Channel-field weighting of localised threshold damage

Charge left at the gate-oxide interface by hot-carrier bond breaking shifts the threshold voltage of a transistor by an amount d(x) that depends on the position x along the channel. In the gradual-channel triode regime the relative change of the drain current is, to first order in d,

ΔI/I₀ = −[∫₀ᴸ d(x) V₀′(x) dx] / [(V_ov − V_d/2) V_d].  (1)

Here I₀ and V₀(x) are the current and the channel potential of the undamaged device, ΔI = I − I₀ is the change of current at fixed terminal voltages, L is the channel length, V_ov the gate overdrive and V_d the drain voltage. A prime denotes the derivative with respect to x. The damage is weighted by V₀′, the magnitude of the lateral field. At finite V_d this field is stronger at the drain than at the source, so damage concentrated at one end costs more current when that end is the drain. Damage that is symmetric about the middle of the channel costs the same current in both connections.

Premises and notation

P1. Geometry and signs. The device has an n-type inversion channel of width W, running from terminal A at x = 0 to terminal B at x = L. In the forward connection A is the source and B the drain. In the reverse connection the roles are exchanged. Voltages are measured from the terminal that serves as source, the body is tied to that terminal, and the gate voltage V_g and the drain voltage V_d have the same values in both connections. The current is positive when it flows from drain to source. The undamaged device is uniform, with threshold V_t and overdrive V_ov = V_g − V_t. Formulas refer to the forward connection unless stated otherwise.

P2. Gradual channel. The charge at each x follows from one-dimensional electrostatics across an oxide of capacitance C_ox per area. The surface potential is a constant plus the channel potential V(x), so the lateral field is −V′. The depletion charge is independent of V. Without damage, the mobile charge per area has the magnitude Q = C_ox(V_ov − V).

P3. Transport. The steady current is I = WμQV′, with a constant mobility μ that the damage leaves unchanged. No current leaves through the gate or the body, so I is independent of x. There is no series resistance: V is continuous, with V(0) = 0 and V(L) = V_d.

P4. Damage. The broken bonds hold a sheet of negative charge −qN(x) per area at the interface, where q is the elementary charge. The density N is non-negative, piecewise continuous and positive on some interval. It is independent of the bias and of the connection. We define d(x) = qN(x)/C_ox and write D for its upper bound, so that 0 ≤ d ≤ D.

P5. Triode regime. The drain voltage is positive, Q is positive along the whole channel, and the overdrive left at the drain, U = V_ov − V_d, exceeds D.

The abbreviations used below are

β = μC_ox W/L,  r = U/V_ov,  a = 1 − r²,  u₀(x) = V_ov − V₀(x).

By P5, both r and a lie between 0 and 1. The fractional loss of current is Λ = (I₀ − I)/I₀. Its first-order value, the negative of the right side of (1), is called S. The subscripts F and R mark the forward and reverse connections.

Statement

Under P1 to P5 the following hold.

(a) Equation (1) is correct to first order, with a remainder bounded by

|Λ − S| ≤ ηS,  η = D(V_ov + U)/[U(U − D)].  (2)

Small damage therefore means η ≪ 1.

(b) To first order the device loses as much current as it would under a uniform threshold shift d_app = ∫₀ᴸ d(x) w(x) dx, where

w(x) = V₀′(x)/V_d = (1 + r)/[2L √(1 − ax/L)].  (3)

This weight has unit integral and rises from source to drain by the factor 1/r.

(c) The first-order losses in the two connections differ by

S_F − S_R = (1/L) ∫ [d(x) − d(L − x)] [1/u₀(x) − 1/u₀(L − x)] dx,  (4)

where the integral runs from L/2 to L and the second bracket is positive for x > L/2. Their ratio obeys r ≤ S_F/S_R ≤ 1/r, and their difference vanishes as V_d → 0.

Proof

Step 1. The local threshold shift.

At given V_g and V the voltage across the oxide is fixed by P2. Gauss's law then fixes the total charge per area on the semiconductor side of the oxide. The depletion charge does not change, so the trapped charge displaces an equal amount of mobile charge:

Q = C_ox(V_ov − V) − qN = C_ox u,  u(x) = V_ov − d(x) − V(x).

Thus d enters as a local increase of the threshold. Inserting Q in P3 gives

I = βL (V_ov − d − V) V′ = βL u V′.  (5)

Since u is positive and I is constant, V′ has one sign along the whole channel. Its integral is V_d > 0, so V′ and I are positive. It follows that 0 ≤ V ≤ V_d and u ≥ U − D > 0.

Step 2. The undamaged channel.

Define G(V) = V_ov V − V²/2, whose derivative with respect to V is V_ov − V. With d = 0, equation (5) integrates from the source to the point x as

G(V₀(x)) = I₀x/(βL).  (6)

Setting x = L gives the current,

I₀ = βG(V_d) = β(V_ov − V_d/2)V_d = βaV_ov²/2,  (7)

where the last form uses V_d = (1 − r)V_ov. Because G(V₀) = (V_ov² − u₀²)/2, equations (6) and (7) give u₀² = V_ov²(1 − ax/L). The positive root is the one allowed by P5, so

u₀(x) = V_ov √(1 − ax/L),  V₀′(x) = I₀/(βL u₀) = aV_ov/[2L √(1 − ax/L)].  (8)

The local overdrive u₀ falls from V_ov at the source to U at the drain. The field rises in inverse proportion, since the same current is carried by less charge.

Step 3. An identity for the damaged channel.

Define P(x) as the integral of d·V′ from 0 to x, taken with the potential V of the damaged device. Integrating (5) from the source to x gives

G(V(x)) − P(x) = Ix/(βL).  (9)

At x = L the first term is G(V_d) = I₀/β, whatever the damage, because the end values of V are fixed by the terminals. Therefore

I − I₀ = −βP(L) = −β ∫₀ᴸ d(x) V′(x) dx.  (10)

No expansion in d has been made. Dividing (10) by (7) yields (1) with V′ in place of V₀′. It remains to show that replacing V′ by V₀′ changes the result at second order in D.

For this purpose both losses are written in terms of the local overdrive. By (5), V′ = I/(βLu), so (10) becomes I₀ − I = IJ, and

Λ = J/(1 + J),  J = (1/L) ∫₀ᴸ [d(x)/u(x)] dx.  (11)

In the same way, inserting V₀′ = I₀/(βLu₀) in (1) gives

S = (1/L) ∫₀ᴸ [d(x)/u₀(x)] dx.  (12)

The ratio d/u₀ is the trapped charge divided by the undamaged mobile charge at the same point. Weighting the threshold shift by the field is thus the same as averaging this ratio along the channel.

Step 4. The remainder.

Subtract (6) from (9) and use (10) for I − I₀:

G(V) − G(V₀) = P(x) − (x/L)P(L).

Since 0 ≤ d ≤ D and V′ > 0, each of the two terms on the right lies between 0 and DV_d. Their difference is therefore at most DV_d in magnitude. The left side factorises as (V − V₀)[V_ov − (V + V₀)/2], and the square bracket is at least U because neither potential exceeds V_d. Hence

|V − V₀| ≤ DV_d/U.

The local overdrives differ by u − u₀ = −d − (V − V₀), so

|u − u₀| ≤ D + DV_d/U = DV_ov/U.

From (11) and (12), J − S is the channel average of (d/u₀)(u₀ − u)/u. With u ≥ U − D this gives

|J − S| ≤ S·DV_ov/[U(U − D)],

and the same lower bound on u gives 0 ≤ J ≤ D/(U − D). Finally, (11) implies

Λ − S = [(J − S) − JS]/(1 + J),

so that

|Λ − S| ≤ |J − S| + JS ≤ S·D(V_ov + U)/[U(U − D)].

This is (2). Equation (12) with u₀ ≥ U gives S ≤ D/U. At fixed bias the remainder ηS is therefore of order D², which proves (1) and statement (a).

Step 5. The weight.

Dividing the field in (8) by V_d = (1 − r)V_ov and using a = (1 − r)(1 + r) gives (3). The integral of w is [V₀(L) − V₀(0)]/V_d = 1, and w(L)/w(0) = 1/√(1 − a) = 1/r. In terms of w, equation (1) reads

S = d_app/(V_ov − V_d/2).  (13)

For a uniform shift equal to d_app, equation (10) gives I − I₀ = −βd_app V_d, which is the same fractional loss. This proves (b). Each stretch of the channel contributes to d_app in proportion to the share of V_d that drops across it in the undamaged device.

Step 6. Exchange of source and drain.

In the reverse connection the distance from the source is L − x. By P1 the undamaged device is uniform, so its local overdrive at the point x is now u₀(L − x). By P4 the damage stays where it is. Steps 1 to 5 apply in the mirrored coordinate, with the same bound η, and (12) gives

S_F = (1/L) ∫₀ᴸ [d(x)/u₀(x)] dx,  S_R = (1/L) ∫₀ᴸ [d(x)/u₀(L − x)] dx.  (14)

The difference is the channel average of d(x) times the kernel 1/u₀(x) − 1/u₀(L − x). This kernel changes sign under x → L − x. Making that substitution in the half from 0 to L/2 folds it onto the half from L/2 to L and produces (4). The kernel is positive for x > L/2 because u₀ is a decreasing function.

Two consequences follow from (4). If d(x) = d(L − x), the losses are equal at every allowed V_d, so the part of the damage that is symmetric about the middle drops out of the difference. If d(x) ≥ d(L − x) throughout the half next to B, with strict inequality on some interval, then S_F > S_R: the loss is larger when the more damaged end is the drain.

Both u₀(x) and u₀(L − x) lie between U and V_ov, so their ratio lies between r and 1/r. The integrands in (14) are non-negative and stand in this ratio at every point where d is not zero. Integration gives r ≤ S_F/S_R ≤ 1/r.

For small drain voltage put v = V_d/V_ov, so that a = 2v − v². Expanding (8) gives 1/u₀(x) = (1 + vx/L)/V_ov + O(v²), and the kernel becomes (v/V_ov)(2x/L − 1) + O(v²). Let d_m be the channel average of d, and let x_c be its centroid, the mean of x weighted by d. Then

S_F − S_R = (2V_d d_m/V_ov²)(x_c/L − 1/2) + O(v²).  (15)

As V_d → 0 both losses tend to d_m/V_ov, which contains no information on position. The term linear in V_d measures how far the centroid lies from the middle of the channel. This completes the proof of (c).

A damaged strip at one end

Let d = D on a strip of length ℓ that adjoins B, and d = 0 elsewhere. Put λ = ℓ/L, with 0 < λ < 1, and

p = √(r² + aλ),  t = √(1 − aλ).

By (8), the undamaged overdrive at the inner edge of the strip is pV_ov in the forward connection and tV_ov in the reverse connection. The undamaged potential drop across the strip is therefore (p − r)V_ov in the first case and (1 − t)V_ov in the second. The integral in (1) is D times this drop. Dividing by aV_ov²/2 and using p² − r² = 1 − t² = aλ gives

S_F = 2Dλ/[V_ov(p + r)],  S_R = 2Dλ/[V_ov(1 + t)].  (16)

Their ratio is independent of D:

ρ = S_F/S_R = (1 + t)/(p + r) = (p − r)/(1 − t).  (17)

As λ grows, p rises and t falls, so ρ decreases steadily, from 1/r at λ → 0 to 1 at λ → 1. A short strip at the drain thus approaches the upper limit in (c), and each value of ρ between these limits belongs to one strip length.

To find that length, read (17) as two linear equations for p and t, namely 1 + t = ρ(p + r) and p − r = ρ(1 − t). Eliminating t gives

p + r = 2(ρ + r)/(1 + ρ²),  p − r = 2ρ(1 − rρ)/(1 + ρ²).

The product of these two expressions is aλ. Together with the first of equations (16) this yields

λ = 4ρ(1 − rρ)(ρ + r)/[a(1 + ρ²)²],  D = S_F V_ov(ρ + r)/[λ(1 + ρ²)].  (18)

To first order, the two losses at one bias therefore determine both the length of the strip and its threshold shift.

The strip can also be solved without expansion in D. Write g = G(V_d) = I₀/β and b = V_ov − (1 − λ)D. In the forward connection let V₁ be the potential at the inner edge of the strip. Equation (10) gives I/β = g − D(V_d − V₁), and (9) applied to the undamaged stretch gives G(V₁) = (1 − λ)I/β. Eliminating I leaves

V₁²/2 − bV₁ + (1 − λ)(g − DV_d) = 0.

In the reverse connection let V₂ be the potential at the inner edge. Equation (10) gives I/β = g − DV₂, and (9) applied to the strip gives G(V₂) − DV₂ = λI/β. Eliminating I leaves

V₂²/2 − bV₂ + λg = 0.

In each quadratic the larger root is at least b, and b > V_ov − D > V_d by P5. The smaller root is therefore the edge potential, and

V₁ = b − √[b² − 2(1 − λ)(g − DV_d)],  Λ_F = D(V_d − V₁)/g,  (19)

V₂ = b − √(b² − 2λg),  Λ_R = DV₂/g.  (20)

Numerical illustration

Consider a model transistor with the following assumed parameters: channel length 1000 nm, width 5000 nm, mobility 300 cm²/(V s), and a gate oxide of thickness t_ox = 5 nm and relative permittivity κ = 4. The assumed damage is a strip of length 100 nm next to B, with a trapped-charge density of 10¹¹ cm⁻². All results below are those of this model.

With C_ox = κε₀/t_ox, where ε₀ is the vacuum permittivity, the parameters give β = 1.06 mA/V² and a local threshold shift D = 22.6 mV. The device is measured in both connections at V_ov = 1.0 V and V_d = 0.6 V. Then U = 0.40 V exceeds D, as P5 requires, and r = 0.40. The undamaged current from (7) is I₀ = 0.44625 mA.

The table lists the share of V_d that drops across the strip in the undamaged device, the apparent shift d_app, which is D times that share, the first-order loss from (16), and the loss and current from (19) and (20).

| Quantity | Forward (strip at drain) | Reverse (strip at source) |
|---|---|---|
| Share of V_d (%) | 15.7 | 7.15 |
| Apparent shift d_app (mV) | 3.54 | 1.62 |
| First-order loss S (%) | 0.506 | 0.231 |
| Loss Λ without expansion (%) | 0.528 | 0.236 |
| Current I (mA) | 0.44390 | 0.44520 |

The loss Λ exceeds S by 4.3 % of S in the forward connection and by 2.2 % in the reverse connection. Both deviations lie within the bound η = 21 % of (2). The first-order ratio is ρ = 2.19, below its upper limit 1/r = 2.50, and the ratio without expansion is Λ_F/Λ_R = 2.23. The same trapped charge costs more than twice as much current when it lies at the drain as when it lies at the source.

If Λ_F and Λ_R are taken as the readings and inserted in (18) in place of S_F and S_R, they return a strip length of 82.9 nm and a shift of 28.0 mV. The first-order inversion thus underestimates the length and overestimates the shift. Their product, which measures the total trapped charge, is off by 2.6 %, less than either factor.

When the drain voltage is lowered to 0.05 V at the same overdrive, (16) gives S_F = 0.237 % and S_R = 0.227 %. The ratio falls to 1.05, and both losses lie within a tenth of their common limit d_m/V_ov = 0.226 %, the value for a uniform lateral field.

How does the difference between the two connections grow with the drain voltage? The plot shows the first-order losses from (16) and the losses without expansion from (19) and (20) against V_d, for the same strip with ℓ = 100 nm and D = 22.6 mV at V_ov = 1.0 V. With the strip at the source the loss stays close to d_m/V_ov, whereas with the strip at the drain it rises ever more steeply as the field concentrates there; in both connections S lies slightly below Λ.

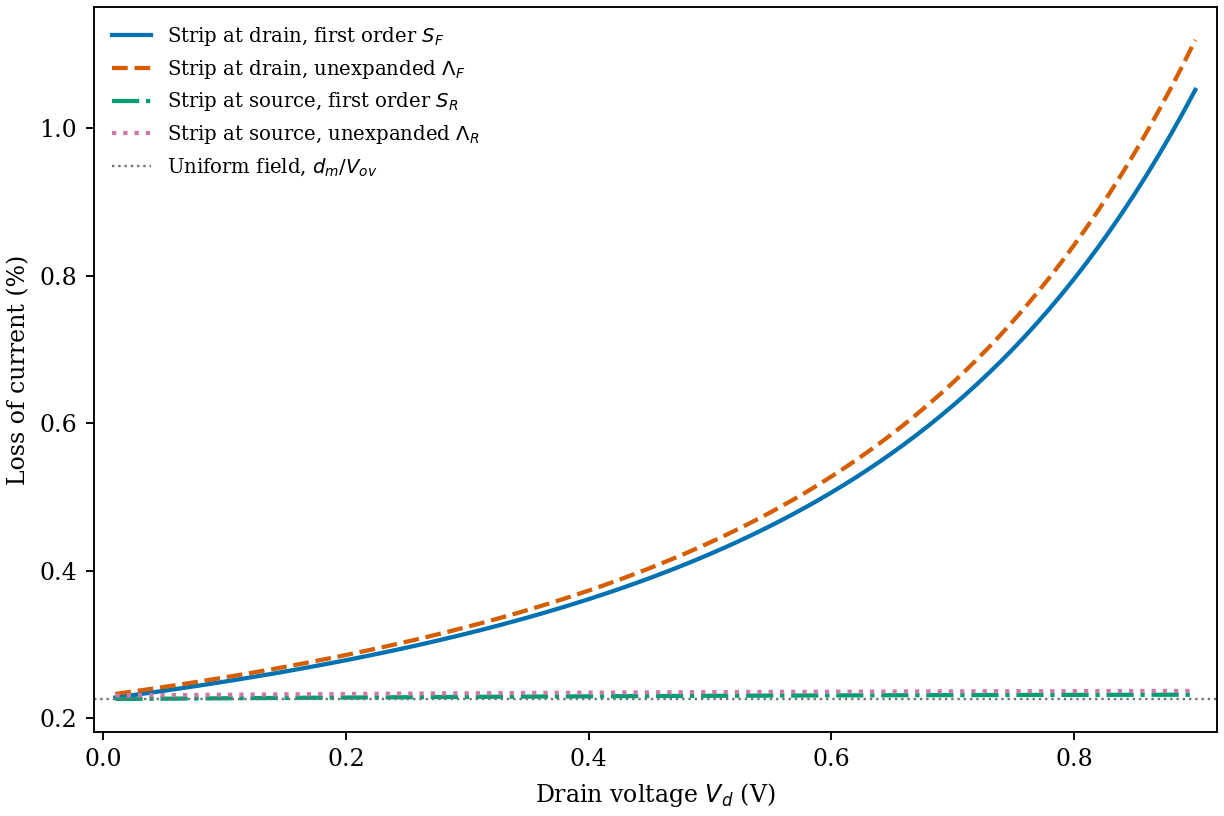

